\textbf{Student.} I want the vibrational quantum of H$_2$ from the decay of a quantum Monte Carlo bond-length correlation. How does the error respond if I double the imaginary time, switch to deuterium, measure another function of the bond length, or replace the sharp lines by a continuum?

\textbf{Lecturer.} Take zero temperature, a nondegenerate ground state $|0\rangle$ of energy $E_0$, and an observable $O$ of finite variance with its ground-state mean subtracted. Measure the imaginary time $\tau>0$ in inverse energy. Then
\begin{equation}
C(\tau)=\langle0|O\,e^{-\tau(H-E_0)}O|0\rangle=\int\rho(\omega)\,e^{-\omega\tau}\,d\omega,\qquad\rho\ge0 .
\end{equation}
Let $\Delta$ be the lower end of the support of $\rho$, and let $\langle\cdot\rangle_\tau$ average over the probability density $\rho e^{-\omega\tau}/C$. Differentiating once and twice gives
\begin{equation}\label{eq:eff}
E_{\rm eff}=-\frac{d\ln C}{d\tau}=\langle\omega\rangle_\tau\ge\Delta,\qquad
\frac{dE_{\rm eff}}{d\tau}=-\left(\langle\omega^2\rangle_\tau-\langle\omega\rangle_\tau^2\right)\le0 .
\end{equation}
For any $\eta>0$, weight above $\Delta+\eta$ dies out exponentially relative to weight below $\Delta+\eta/2$. So the bias $b=E_{\rm eff}-\Delta$ falls monotonically to zero.

\textbf{Student.} That fixes its sign, but says nothing about its size.

\textbf{Lecturer.} The size needs a spectrum. Two lines at $\Delta$ and $\Delta+\delta$, with weights $w_1$ and $w_2=rw_1$, give
\begin{equation}\label{eq:two}
b=\frac{r\delta\,e^{-\delta\tau}}{1+re^{-\delta\tau}}\simeq r\delta\,e^{-\delta\tau}\qquad(re^{-\delta\tau}\ll1).
\end{equation}
To find $r$ and $\delta$, model the molecule as a nonrotating Morse oscillator of reduced mass $\mu$, with potential $D(1-e^{-\alpha x})^2$ and bond extension $x$ on the whole real line. Define
\begin{equation}
\epsilon=\frac{\hbar^2\alpha^2}{2\mu},\qquad N=2\sqrt{D/\epsilon}-1,\qquad z=(N+1)e^{-\alpha x}.
\end{equation}
The bound states, $n<N/2$, are $\phi_n\propto z^{N/2-n}e^{-z/2}L_n^{N-2n}(z)$, with $L$ a Laguerre polynomial, and $E_n-E_0=\epsilon n(N-n)$. We take $N>6$. The fundamental and the first overtone give
\begin{equation}
\Delta=\epsilon(N-1),\qquad\delta=\epsilon(N-3).
\end{equation}
Rodrigues' formula and $n$ integrations by parts yield, for $n\ge1$ and $\kappa<N/2$,
\begin{equation}
\langle n|z^{-\kappa}|0\rangle=\sqrt{\frac{N-2n}{n!\,\Gamma(N)\,\Gamma(N-n+1)}}\;\Gamma(N-n-\kappa)\,\kappa(\kappa-1)\cdots(\kappa-n+1).
\end{equation}
The weights are $w_n=|\langle n|O|0\rangle|^2$. For the observable $O_\kappa=(e^{\kappa\alpha x}-1)/(\kappa\alpha)$, less its mean,
\begin{equation}\label{eq:r}
r=\frac{(N-1)(N-4)}{2(N-2)}\,\frac{(1-\kappa)^2}{(N-2-\kappa)^2}.
\end{equation}
The bond extension is the limit $\kappa\to0$. There $\alpha^2w_1=(N-2)/(N-1)^2$ is nonzero, so the decay does find the fundamental.

Assume $D=5$ eV and $\alpha=1.9$ \AA$^{-1}$; all numbers that follow are this model's. With atomic mass 1.008 amu and $\mu$ half of it, $N$ is 35.6, $\Delta$ is 0.517 eV, $\delta$ is 0.487 eV and $r$ is 0.0144. At our reference time, $\tau=10$ eV$^{-1}$, the bias is 0.0538 meV.

\textbf{Student.} You have dropped every higher level, and the dissociation continuum.

\textbf{Lecturer.} We can bound them. In the ground state $z$ has a gamma distribution of shape $N$, so the variance of $x$ is $\psi'(N)/\alpha^2$, with $\psi'$ the trigamma function. The omitted weight is therefore $W=\psi'(N)/\alpha^2-w_1-w_2$. It lies at $u=\omega-\Delta\ge\delta'$, where $\delta'=E_3-E_1=\epsilon(2N-8)$, and so raises the mean. Since $ue^{-u\tau}$ decreases for $u>1/\tau$,
\begin{equation}
0\le b_{\rm full}-b\le\frac{W}{w_1}\,\delta'e^{-\delta'\tau}\qquad(\delta'\tau\ge1).
\end{equation}
At the reference time this is at most 0.085\,\% of $b$. From here on I quote two-line values for the oscillator.

\medskip
\textbf{Student.} First change: I double $\tau$. I expect half the bias.

\textbf{Lecturer.} You gain much more. The overtone decays faster than the fundamental at the rate $\delta$, so an extra interval $\tau$ should divide the bias by about $e^{\delta\tau}$, which is 131. Equation~\eqref{eq:two} gives a fall from 0.0538 to 4.12 × 10⁻⁴ meV.

\textbf{Student.} Then longer is better, at no cost.

\textbf{Lecturer.} Suppose your estimate of $C$ has a standard error independent of $\tau$. By Eq.~\eqref{eq:eff}, $C(\tau)/C(2\tau)\ge e^{\Delta\tau}$, so its relative error grows at least 176-fold. Anharmonicity makes $\Delta>\delta$: under that premise the relative noise grows by a larger factor than the bias shrinks.

\medskip
\textbf{Student.} Second change: D$_2$, in the same potential and at the reference time. The heavier molecule stays nearer the minimum, where the well is harmonic. Its overtone is weaker, so the bias must fall.

\textbf{Lecturer.} That accounts for the fall of $r$. For large $N$ we have $N\propto\mu^{1/2}$ and $r\simeq1/(2N)$, while $\Delta$ and $\delta$ scale as $\mu^{-1/2}$. Doubling the mass thus halves $r\delta$. But the smaller spacing also removes the overtone more slowly. With subscripts for the isotopes, I predict
\begin{equation}
\frac{b_{\rm D}}{b_{\rm H}}\approx\frac12\exp\!\left[\left(1-\frac1{\sqrt2}\right)\delta_{\rm H}\tau\right].
\end{equation}
This exceeds one once $\delta_{\rm H}\tau$ passes 2.37. We are at 4.87, so the bias should rise, by a factor near 2.1.

\textbf{Student.} Those are large-$N$ scalings. Does the sign survive without them?

\textbf{Lecturer.} With atomic mass 2.014 amu, $\Delta$ drops to 0.372 eV, $\delta$ to 0.357 eV and $r$ to 0.0101. Equation~\eqref{eq:two} gives 0.101 meV, a rise by the factor 1.88. The leading exponentials of the two isotopes cross at
\begin{equation}
\tau_*=\frac{\ln\left[r_{\rm H}\delta_{\rm H}/(r_{\rm D}\delta_{\rm D})\right]}{\delta_{\rm H}-\delta_{\rm D}},
\end{equation}
which is 5.16 eV$^{-1}$. Your argument wins before that time and loses after it.

\medskip
\textbf{Student.} Third change: back to H$_2$, but I measure $O_\kappa$. The Hamiltonian is the same, so surely nothing moves.

\textbf{Lecturer.} The energies stay, but the weights move. Look at the ratio
\begin{equation}
\frac{\phi_1}{\phi_0}\propto\frac{N-1}{z}-1 .
\end{equation}
It is linear in $e^{\alpha x}$. Hence $O_1$, less its mean, turns the ground state into a multiple of the first excited state. The spectrum is then a single line, and the bias vanishes at every $\tau$.

Now expand $O_\kappa=x+\kappa\alpha x^2/2+\dots$. Its quadratic term misses that of $O_1$ by an amount proportional to $1-\kappa$. The overtone amplitude should follow this mismatch, and the bias its square. I predict a quarter of the bond-length bias for $\kappa=1/2$, and four times it for $\kappa=-1$. Equations~\eqref{eq:two} and~\eqref{eq:r} give the factors 0.258 and 3.77, or biases of 0.0139 and 0.203 meV.

\medskip
\textbf{Student.} Last change: keep $\Delta$, but make it the edge of a continuum. The threshold is the same, so I expect the same fast convergence.

\textbf{Lecturer.} The fast convergence came from the empty interval $\delta$, which you have just filled. Take a model spectrum with a power-law onset,
\begin{equation}
\rho\propto(\omega-\Delta)^p\,e^{-(\omega-\Delta)/g}\qquad(\omega>\Delta,\ p>-1),
\end{equation}
with cutoff energy $g>0$ and no weight below $\Delta$. Euler's gamma integral gives $C\propto e^{-\Delta\tau}(\tau+1/g)^{-(p+1)}$, and therefore
\begin{equation}
E_{\rm eff}=\Delta+\frac{p+1}{\tau+1/g}\simeq\Delta+\frac{p+1}{\tau}\qquad(g\tau\gg1).
\end{equation}
For assumed values $p=0.5$ and $g=1$ eV, the bias at the reference time is 136 meV, against 0.0538 meV for the lines. Doubling $\tau$ leaves 71.4 meV. Here your first guess, about half, is right.

The slow decay of the edge stands far above the oscillator's nearly straight lines when we plot each bias against $\tau$ on a logarithmic scale, keeping the same Morse potential, $p=0.5$ and $g=1$ eV. Changing the observable to $\kappa=-1$ or $\kappa=1/2$ shifts the H$_2$ line but leaves its late-time slope, which $\delta$ sets. Deuterium makes the slope shallower, so the two bond-length curves cross near $\tau_*=5.16$ eV$^{-1}$.

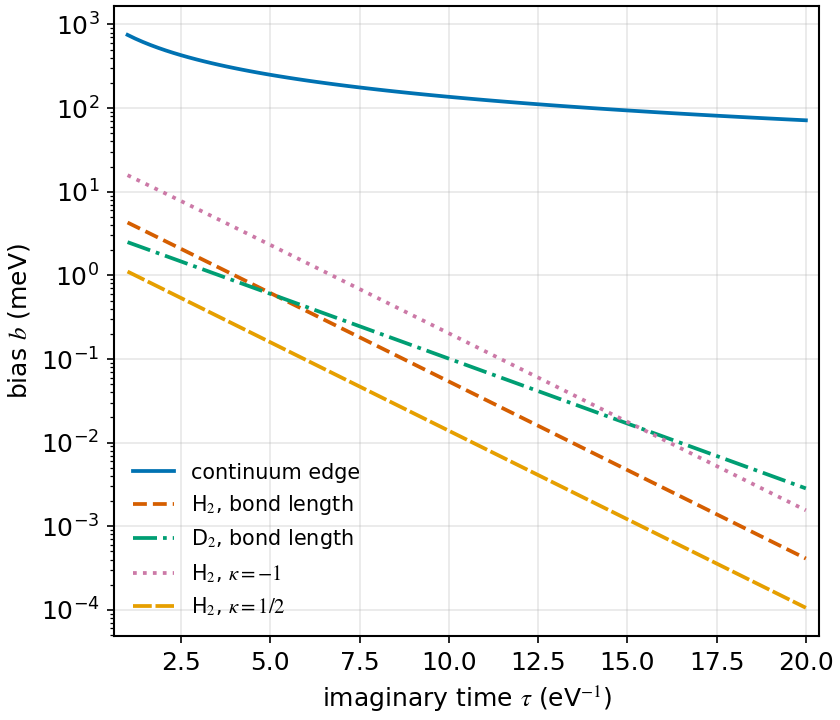

\textbf{Student.} Then I will cancel the $1/\tau$ term by reporting $2E_{\rm eff}(2\tau)-E_{\rm eff}(\tau)$, whatever the spectrum.

\textbf{Lecturer.} The error of that combination is $2b(2\tau)-b(\tau)$. For the edge it is 6.49 meV above $\Delta$, a clear gain. For the oscillator's bond-length correlation the bias falls by much more than half, so you land 0.0530 meV \emph{below} $\Delta$. Positivity of $\rho$ makes $E_{\rm eff}$ an upper bound on the gap, and your extrapolation gives up that bound.